## Worked problem: critical thickness of a boron delta layer in diamond

### Statement

A diamond transistor contains a boron-doped delta layer of thickness $h_0=$ 2 nm. It is grown coherently on thick undoped (001) diamond and then covered with undoped diamond of thickness $t=$ 30 nm. The boron concentration is $[\mathrm B]=$ 10²¹ cm⁻³. A dislocation that threads through the crystal can glide sideways and leave a misfit dislocation behind.

(a) Derive the condition for the critical thickness $h_c$ of the uncovered layer.

(b) Evaluate $h_c$ and compare the two sides of the energy balance at the thickness $h_0$.

(c) Repeat the evaluation for the covered layer.

**Elastic data.** The compiled values for diamond at 300 K (Ioffe Institute) are

| Constant | Value |
|---|---|
| $C_{11}$ | 1079 GPa |
| $C_{12}$ | 124 GPa |
| $C_{44}$ | 578 GPa |

They are used for the substrate, the doped layer and the cap, before and after covering.

**Model parameters.** The lattice parameter is assumed to be $a=$ 0.36 nm. The misfit is assumed to follow $f=\beta[\mathrm B]$ with an assumed coefficient $\beta=$ 10⁻²⁴ cm³. Glide is assumed to take place on {111} planes with Burgers vectors of type $\tfrac a2\langle110\rangle$.

**Conventions.** The misfit is $f=(a_l-a_s)/a_l$, where $a_l$ is the lattice parameter of the free layer and $a_s$ that of the substrate. The angle between the misfit line and the Burgers vector $\mathbf b$ is $\alpha$. The angle between $\mathbf b$ and the in-plane normal to the line is $\gamma$. Elasticity is linear and isotropic, and the thread exists beforehand, so that no nucleation energy enters.

### Solution

#### (a) Energy balance for the uncovered layer

**Stress in the layer.** Let $x$ run along the misfit line, $y$ along its in-plane normal, and $z$ along the growth direction. The thick substrate imposes $\varepsilon_{xx}=\varepsilon_{yy}=-f$, and the free surface gives $\sigma_{zz}=0$. With Young's modulus $2G(1+\nu)$, Hooke's law reads

$$-f=\frac{(1-\nu)\,\sigma}{2G(1+\nu)},\qquad |\sigma|=\frac{2G(1+\nu)}{1-\nu}\,f .$$

Here $G$ is the shear modulus and $\nu$ is Poisson's ratio. For $f>0$ the layer is compressed.

**Energy released by glide.** The slip plane contains the $x$ axis and makes an angle $\theta$ with the interface. Its unit normal is $\mathbf n=(0,-\sin\theta,\cos\theta)$. Since $\mathbf b$ lies in this plane,

$$\mathbf b=b\,(\cos\alpha,\ \sin\alpha\cos\theta,\ \sin\alpha\sin\theta),\qquad \cos\gamma=\sin\alpha\cos\theta .$$

When the thread advances by a unit length, it sweeps an area $h/\sin\theta$ per unit length within the layer. The traction on the slip plane has the magnitude $|\sigma|\sin\theta$ and points along $y$. For the sign of $\mathbf b$ that relaxes the layer, the work per unit advance is therefore

$$F=|\sigma|\sin\theta\; b\cos\gamma\;\frac{h}{\sin\theta}
=\frac{2G(1+\nu)}{1-\nu}\,f\,h\,b\cos\gamma .$$

**Energy stored in the misfit line.** The screw component $b\cos\alpha$ and the edge component $b\sin\alpha$ produce on the slip plane, at distance $r$ from the line, the shear stresses

$$\tau_s=\frac{Gb\cos\alpha}{2\pi r},\qquad
\tau_e=\frac{Gb\sin\alpha}{2\pi(1-\nu)r}.$$

The line energy per unit length is taken as the work of forming the displacement $\mathbf b$ on a cut from $r_0$ to $R$. The stress grows in proportion to the displacement, which gives a factor $\tfrac12$:

$$E(R)=\frac12\int_{r_0}^{R}\left(b\cos\alpha\,\tau_s+b\sin\alpha\,\tau_e\right)dr
=\Lambda\ln\frac{R}{r_0},$$

$$\Lambda=\frac{Gb^2(1-\nu\cos^2\alpha)}{4\pi(1-\nu)} .$$

The outer radius is set equal to the depth of the line below the surface, $R=h$. The inner radius is set to $r_0=b/e$, where $e$ is the base of natural logarithms. This choice represents the core energy and the remaining boundary terms. Hence

$$E(h)=\Lambda\left[\ln\frac hb+1\right].$$

**Critical thickness.** An advance of the thread lowers the energy if $F>E$. Equating the two and cancelling $Gb/(1-\nu)$ gives

$$\boxed{\,h_c=\frac{b\,(1-\nu\cos^2\alpha)}{8\pi(1+\nu)\,f\cos\gamma}\left[\ln\frac{h_c}{b}+1\right]\,}$$

With $x=h_c/b$ this becomes

$$x=A(\ln x+1),\qquad A=\frac{1-\nu\cos^2\alpha}{8\pi(1+\nu)f\cos\gamma}.$$

The function $x-A(\ln x+1)$ is convex and tends to infinity with $x$. At $x=1$ it equals $1-A$. For $A>1$ it is negative there, so exactly one root lies above $x=1$. This root is the critical thickness: between $h=b$ and $h=h_c$ the line costs more energy than the layer releases.

#### (b) Numbers for the uncovered layer

**Isotropic constants.** The Voigt average of the cubic stiffness over all orientations has the shear modulus $G$ and the Lamé constant $\lambda$:

$$G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad
\lambda=\frac{C_{11}+4C_{12}-2C_{44}}5,\qquad
\nu=\frac{\lambda}{2(\lambda+G)} .$$

The tabulated constants give $G=$ 538 GPa, $\lambda=$ 83.8 GPa and $\nu=$ 0.0674.

**Geometry.** Take the line along $[1\bar10]$, its in-plane normal along $[110]$, and $\mathbf b=\tfrac a2[101]$. The scalar products of the unit vectors are

$$\cos\alpha=\frac12,\qquad \cos\gamma=\frac12 .$$

The relation $\cos\gamma=\sin\alpha\cos\theta$ then gives $\cos\theta=1/\sqrt3$ and $\sin\theta=\sqrt{2/3}$. The length of the Burgers vector is $b=a/\sqrt2=$ 0.255 nm.

**Misfit and critical thickness.** The product of $\beta$ in cm³ and $[\mathrm B]$ in cm⁻³ is the dimensionless misfit $f=$ 0.00100. It follows that $A=$ 73.3, and the length in front of the bracket is $Ab=$ 18.7 nm. Since $A>1$, the root above $x=1$ applies. Its value is $x=$ 534, so that

$h_c=xb=$ **136 nm**.

**Balance at the actual thickness.** The stress is $|\sigma|=$ 1.23 GPa. For $h=h_0$ the released energy per unit advance is

$F=|\sigma|h_0b\cos\gamma=$ 1.96 eV/nm.

The line coefficient is $\Lambda=$ 18.2 eV/nm, and the line costs

$E(h_0)=\Lambda[\ln(h_0/b)+1]=$ 55.9 eV/nm.

The ratio is $F/E=$ 0.0350. It is below one, so the advance of a thread would raise the energy. The uncovered delta layer is below its critical thickness in this model.

#### (c) The covered layer

The cap takes the lattice parameter of the substrate and is free of misfit stress. The layer keeps its stress $\sigma$, and the released energy $F$ keeps its form. The cost depends on which part of the thread moves.

**Mode 1: the thread glides through layer and cap.** One misfit line remains at the lower interface, at the depth $h+t$. With the same convention for the outer radius,

$$E_1=\Lambda\left[\ln\frac{h+t}{b}+1\right].$$

**Mode 2: the thread glides within the layer alone.** Two lines with opposite Burgers vectors remain, one at each interface. Measured along the slip plane, their separation is $d=h/\sin\theta$. The pair is treated as lying in an unbounded medium. From the stresses in part (a), the lines attract each other with a force $2\Lambda/r$ per unit length. With the pair energy set to zero at the separation $r_0$,

$$E_2=\int_{r_0}^{d}\frac{2\Lambda}{r}\,dr
=2\Lambda\left[\ln\frac{h}{b\sin\theta}+1\right].$$

**Choice of mode.** Mode 1 costs less if $\ln[(h+t)/r_0]<2\ln(d/r_0)$, that is, if

$$t<t^*=\frac{d^2}{r_0}-h=\frac{e\,h^2}{b\sin^2\theta}-h .$$

For $h=h_0$ the limit is $t^*=$ 62.1 nm, which exceeds the actual cap thickness of 30 nm. The two costs are

| Mode | Cost per unit advance |
|---|---|
| 1, one line | 106 eV/nm |
| 2, two lines | 119 eV/nm |

The ratio for the cheaper mode is $F/E_1=$ 0.0184. The covered layer is therefore also stable against both modes of glide.

**Critical thickness under the cap.** The derivative of $t^*$ with respect to $h$ is positive for $h>r_0\sin^2\theta/2$, a length that is smaller than $h_0$. Mode 1 thus remains the cheaper one for every $h\ge h_0$ at the given cap thickness. Setting $F=E_1$ gives

$$h_c'=Ab\left[\ln\frac{h_c'+t}{b}+1\right].$$

The difference between the left and right sides, as a function of thickness, is convex, negative at $h_0$, and tends to infinity. It has one root above $h_0$:

$h_c'=$ **140 nm**.

Layer thickness $h$ is varied in the plot of released energy and line costs, with the boron concentration fixed at 10²¹ cm⁻³ and the cap thickness at 30 nm. At $h_0$ the released energy lies far below all three costs. The cap clearly raises the cost of a single line in thin layers, but the uncovered and mode 1 curves draw together as $h$ grows, so they meet the released energy at nearly the same thickness.

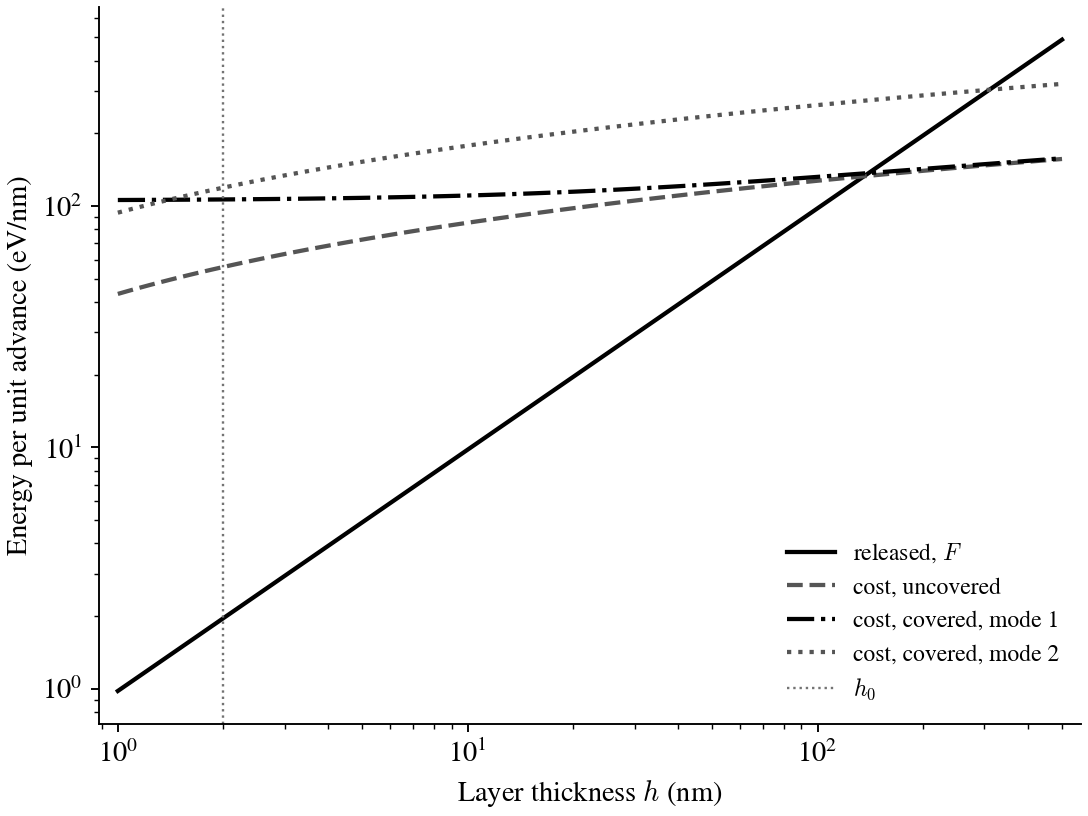

### Result

| State | Critical thickness | Ratio of released energy to cost at $h_0$ |
|---|---|---|
| Uncovered | 136 nm | 0.0350 |
| Covered | 140 nm | 0.0184 |

The cap raises the critical thickness because it places the misfit line deeper below the surface while the released energy stays the same.

The ratios are proportional to the assumed $\beta$. With all other inputs fixed, $\beta$ would have to be multiplied by 28.6 to bring the uncovered layer to balance, and by 54.4 to bring the covered layer to balance. The critical thicknesses are those of the isotropic model with the stated misfit law, slip system and core radius.